# Appendix: Spanning trees, stationary states and cycle fluxes

## A.1 Premises and conventions

A Markov jump process moves among a finite number $N\ge 2$ of states. The jump $i\to j$, with $i\ne j$, has a time-independent rate $k_{ij}\ge 0$, and the escape rate from $i$ is $r_i=\sum_{j\ne i}k_{ij}$. Each ordered pair with $k_{ij}>0$ is a directed *edge*. The process is irreducible: every state can be reached from every other along edges. The column vector $p$ of probabilities obeys the master equation

$$\frac{dp}{dt}=Wp,\qquad W_{ji}=k_{ij}\quad(j\ne i),\qquad W_{ii}=-r_i. \tag{A1}$$

We write $L=-W$. Each column of $L$ sums to zero.

The *weight* $w$ of a set of edges is the product of their rates, and the empty set has weight 1. A *cycle* is a closed directed loop through two or more distinct states, with no distinguished starting point. A *forest rooted on* a set $R$ of states is a set of edges that contains no cycle, one outgoing edge from each state outside $R$, and none from the states of $R$. Following its edges from any state therefore leads into $R$. The forest sum is

$$F_R=\sum_{\Phi\ \text{rooted on}\ R}w(\Phi). \tag{A2}$$

If $R$ contains all states, $F_R=1$. If $R$ is empty, $F_R=0$, since a walk that never stops in a finite set must close a cycle. In a subscript of $F$, a path or cycle stands for its set of states.

A forest rooted on the single state $i$ is a *spanning tree directed into* $i$. We put

$$\tau_i=F_{\{i\}},\qquad Z=\sum_i\tau_i .$$

Each $\tau_i$ is positive. To see this, give every other state the first edge of a shortest path to $i$. The distance to $i$ falls along each chosen edge, so these edges form a tree.

## A.2 Principal minors are forest sums

Let $L^{(R)}$ be $L$ with the rows and columns of $R$ removed. Its column $i$ is

$$\sum_{j\ne i}k_{ij}\,(e_i-e_j),$$

where $e_j$ is the unit vector of state $j$ for $j\notin R$, and $e_j=0$ for $j\in R$. A determinant is linear in each column, so

$$\det L^{(R)}=\sum_f\Big(\prod_{i\notin R}k_{i f(i)}\Big)\det M_f . \tag{A3}$$

Here $f$ runs over all choices of one target $f(i)\ne i$ for each $i\notin R$, and $M_f$ has the columns $e_i-e_{f(i)}$. There are two cases.

1. The edges $i\to f(i)$ contain a cycle. The columns belonging to that cycle add up to zero, and $\det M_f=0$.
2. The edges contain no cycle, so they form a forest rooted on $R$. Order the states by decreasing number of steps to $R$. Applying this order to both rows and columns leaves the determinant unchanged and makes $M_f$ triangular with unit diagonal. Hence $\det M_f=1$.

Every forest thus contributes its weight once, and

$$\det L^{(R)}=F_R . \tag{A4}$$

## A.3 The stationary state

Because the columns of $L$ sum to zero, $\det L=0$. By (A4) the principal minors of order $N-1$ are the positive numbers $\tau_i$, so $L$ has rank $N-1$. Its left and right null spaces are one-dimensional, and the left one is spanned by $(1,\dots,1)$.

The adjugate matrix satisfies

$$\operatorname{adj}(L)\,L=L\,\operatorname{adj}(L)=(\det L)\,\mathbb 1=0 .$$

The vanishing of the first product makes each row of the adjugate a multiple of $(1,\dots,1)$. All entries of row $i$ then equal its diagonal entry $\tau_i$, so every column is $(\tau_1,\dots,\tau_N)^{\mathsf T}$. The vanishing of the second product shows that $L$ annihilates this column. Normalisation gives Kirchhoff's formula for the unique stationary distribution:

$$\boxed{\;\pi_i=\frac{\tau_i}{Z}=\frac{\det L^{(\{i\})}}{\sum_j\det L^{(\{j\})}}\;} \tag{A5}$$

## A.4 Two identities for forests

**Removing a path.** Fix a state $s$ and a nonempty set $R$. A forest rooted on $R$ contains a unique path $\delta$ from $s$ to $R$, which has no edges if $s\in R$. Removing the edges of $\delta$ leaves a forest rooted on $R\cup\delta$. Conversely, joining such a path and such a forest gives a forest rooted on $R$. Therefore

$$F_R=\sum_{\delta}w(\delta)\,F_{R\cup\delta}, \tag{A6}$$

where $\delta$ runs over the self-avoiding paths from $s$ that end on first meeting $R$.

**Adding an edge.** Take a forest rooted on $R$ and add an edge leaving a root $i\in R$. The total weight of all such constructions is $r_iF_R$. Now follow the edges from $i$. If they lead to another root, the result is a forest rooted on $R\setminus\{i\}$. Otherwise they return to $i$, and the result is a cycle $C$ that meets $R$ in the single state $i$, together with a forest rooted on $R\cup C$. Deleting the edge that leaves $i$ inverts the construction in both cases, so

$$r_iF_R=F_{R\setminus\{i\}}+\sum_{C:\;C\cap R=\{i\}}w(C)\,F_{R\cup C}. \tag{A7}$$

## A.5 One-way cycle fluxes

Completed cycles are counted by loop erasure. A trajectory starting at $s$ carries a *record*, a self-avoiding path $\gamma=(s_0,\dots,s_m)$ from $s_0=s$ to the present state $s_m$. A jump to a state outside the record appends that state. A jump to a state $s_l$ in the record completes the cycle $s_l\to\dots\to s_m\to s_l$ and shortens the record to $(s_0,\dots,s_l)$. The one-way flux $J_C$ is the long-time number of completions of $C$ per unit time.

The record is itself a finite Markov jump process. It is irreducible, because a return to $s$ resets it to $(s)$, from which every record can be built by appending states. We claim that its stationary distribution is

$$Q(\gamma)=\frac{w(\gamma)\,F_\gamma}{Z}. \tag{A8}$$

By (A6) with $R=\{i\}$, the sum of $Q$ over records ending at $i$ is $\tau_i/Z$, so $Q$ is normalised.

To verify stationarity, let $\gamma$ end at $i$ and have the set of states $R$. Every jump changes the record, so probability leaves $\gamma$ at the rate $r_i\,w(\gamma)F_R/Z$. It enters in two ways.

1. The state $i$ is appended to the record that is one state shorter. This contributes $w(\gamma)F_{R\setminus\{i\}}/Z$. For $\gamma=(s)$ there is no shorter record, in agreement with $F_\varnothing=0$.
2. A longer record, which continues $\gamma$ along a cycle $C$ with $C\cap R=\{i\}$, jumps back to $i$. This contributes $w(\gamma)\,w(C)F_{R\cup C}/Z$ for each such cycle.

Outflow and inflow are the two sides of (A7) multiplied by $w(\gamma)/Z$, so they balance. The uniqueness proved in A.3, applied to the record process, establishes (A8).

By the ergodic theorem for finite irreducible Markov processes, the long-time frequency of a transition equals, with probability one, the stationary probability of its initial state times its rate. A record that can complete $C$ at the next jump consists of a path $\delta$ from $s$ to its first meeting with $C$, followed by all edges of $C$ but the closing one. Multiplying (A8) by the closing rate and summing over these records gives

$$J_C=\frac{w(C)}{Z}\sum_\delta w(\delta)\,F_{C\cup\delta}.$$

By (A6) the sum is $F_C$. The flux is therefore independent of the starting state:

$$\boxed{\;J_C=\frac{w(C)\,F_C}{Z}\;} \tag{A9}$$

These fluxes decompose the traffic on each edge. Adding the edge $i\to j$ to a tree directed into $i$ closes one cycle through that edge and leaves a forest rooted on the cycle. Deleting the edge inverts this step. Hence

$$\pi_ik_{ij}=\sum_{C\ni(i\to j)}J_C . \tag{A10}$$

## A.6 Affinity and entropy production

Assume in addition that the reverse of every edge is an edge. The two orientations $C^+$ and $C^-$ of a cycle contain the same states and so share the factor $F_C/Z$. It cancels in their ratio:

$$\boxed{\;\frac{J_{C^+}}{J_{C^-}}=e^{\mathcal A_C},\qquad \mathcal A_C=\sum_{(i\to j)\in C^+}\ln\frac{k_{ij}}{k_{ji}}\;} \tag{A11}$$

The dimensionless quantity $\mathcal A_C$ is the *affinity*. The net cycle flux is $j_C=J_{C^+}-J_{C^-}=J_{C^+}(1-e^{-\mathcal A_C})$. A two-state cycle is its own reverse and carries no net flux.

Assume also local detailed balance: the jump $i\to j$ raises the entropy of the surroundings by $k_B\ln(k_{ij}/k_{ji})$. The entropy of the system is constant in the stationary state, so (A10) gives the entropy production rate

$$\sigma=k_B\sum_{i\to j}\pi_ik_{ij}\ln\frac{k_{ij}}{k_{ji}}=k_B\sum_{\{C^+,C^-\}}j_C\,\mathcal A_C\ \ge 0 . \tag{A12}$$

The last sum counts each pair of orientations once. Each of its terms is non-negative, because $j_C$ has the sign of $\mathcal A_C$.

## A.7 Illustration: inversion in a four-level scheme

Consider a model dopant ion with a four-level scheme of the Nd:YAG type. All its energies and rates are assumed, and the results are those of the model. The levels are non-degenerate: the ground level 1, the lower and upper laser levels 2 and 3, and the pump level 4. With $E_1=0$, the assumed energies $E_2$, $E_3$ and $E_4$ are 0.25, 1.40 and 1.55 eV.

The pump is a source of work with equal rates $k_{14}=k_{41}=P$, and no laser field is present. Four further transitions exchange energy with a bath at a temperature $T$ of 300 K. Their upward rates, marked by primes, are the downward rates times $e^{-\Delta E/k_BT}$, where $\Delta E$ is the level spacing. All other rates are zero.

| Transition | Symbol | Assumed downward rate (s⁻¹) | Upward rate (s⁻¹) |
|---|---|---|---|
| $4\to3$ | $a$ | 1.0 × 10⁹ | 3.02 × 10⁶ |
| $3\to2$ | $b$ | 3000 | 1.44 × 10⁻¹⁶ |
| $2\to1$ | $c$ | 1.0 × 10⁸ | 6310 |
| $3\to1$ | $d$ | 1000 | 3.03 × 10⁻²¹ |

Eight spanning trees lead into each level. With $r_2=c+b'$ and $r_4=a+P$, their sums are

$$\begin{aligned}
\tau_1&=d\,r_2r_4+bc\,r_4+a'P\,r_2,\\
\tau_2&=c'(d\,r_4+a'P)+b\,(d'r_4+Pa)+bc'r_4,\\
\tau_3&=d'r_2r_4+c'b'r_4+Pa\,r_2,\\
\tau_4&=P(d\,r_2+bc)+a'(d'r_2+c'b')+Pa'r_2 .
\end{aligned}$$

By (A5), inversion means $\tau_3>\tau_2$. Subtraction gives $\tau_3-\tau_2=HP-aG$, with the pump-independent coefficients

$$G=c'(b+d-b')-d'(r_2-b),\qquad H=a(r_2-b)-a'c'-G .$$

Both are positive for the assumed values, so the populations are inverted when $P$ exceeds $P_0=aG/H$, which is 0.252 s⁻¹. At an assumed pump rate $P$ of 100 s⁻¹, the populations $\pi_1$ to $\pi_4$ are 0.975, 6.23 × 10⁻⁵, 0.0244 and 7.38 × 10⁻⁵. The ratio $\pi_3/\pi_2$ is 391.

The pump rate $P$ is varied in the figure, which shows the four populations from (A5) on logarithmic axes, with the bath rates held at their values for 300 K. At weak pumping $\pi_2$ stays near its thermal value of 6.31 × 10⁻⁵, while $\pi_3$ grows in proportion to $P$ and crosses it at $P_0$. The growth levels off once $P$ exceeds the decay rate $b+d$ of the upper laser level, 4000 s⁻¹, where the pump begins to empty the ground level.

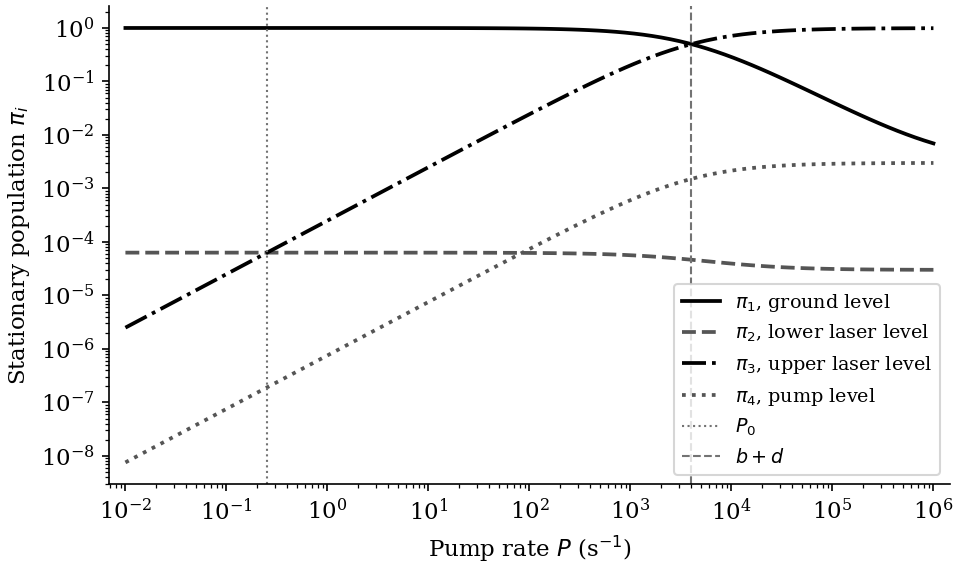

Up to orientation there are three cycles with more than two states. Equations (A9) and (A11) give:

| Cycle $C^+$ | $w(C^+)$ | $F_C$ | $\mathcal A_C$ | $J_{C^+}$ (s⁻¹) | $J_{C^-}$ (s⁻¹) |
|---|---|---|---|---|---|
| I: $1\to4\to3\to2\to1$ | $Pabc$ | $1$ | $E_4/k_BT$ | 73.2 | 6.69 × 10⁻²⁵ |
| II: $1\to4\to3\to1$ | $Pad$ | $r_2$ | $E_4/k_BT$ | 24.4 | 2.23 × 10⁻²⁵ |
| III: $1\to3\to2\to1$ | $d'bc$ | $r_4$ | $0$ | 2.21 × 10⁻²¹ | 2.21 × 10⁻²¹ |

Cycle III avoids the pump, its Boltzmann factors cancel, and it carries no net flux. In cycles I and II the spacings of the bath transitions add up to $E_4$, giving the affinity 60.0. This value is independent of $P$ for $P>0$, so the affinity alone does not decide whether the populations are inverted.

By (A10), the net pump flux is $P(\pi_1-\pi_4)=j_{\rm I}+j_{\rm II}$, and the net flux on the laser transition $3\to2$ is $j_{\rm I}$. Since the two affinities are equal, the share of the net pump flux that passes through the laser transition is

$$\frac{j_{\rm I}}{j_{\rm I}+j_{\rm II}}=\frac{bc}{bc+d\,r_2},$$

which is 0.750. By (A12), the power delivered to the bath is $T\sigma=E_4\,(j_{\rm I}+j_{\rm II})$, one pump quantum for each net completion of cycle I or II, and amounts to 2.42 × 10⁻¹⁷ W per ion.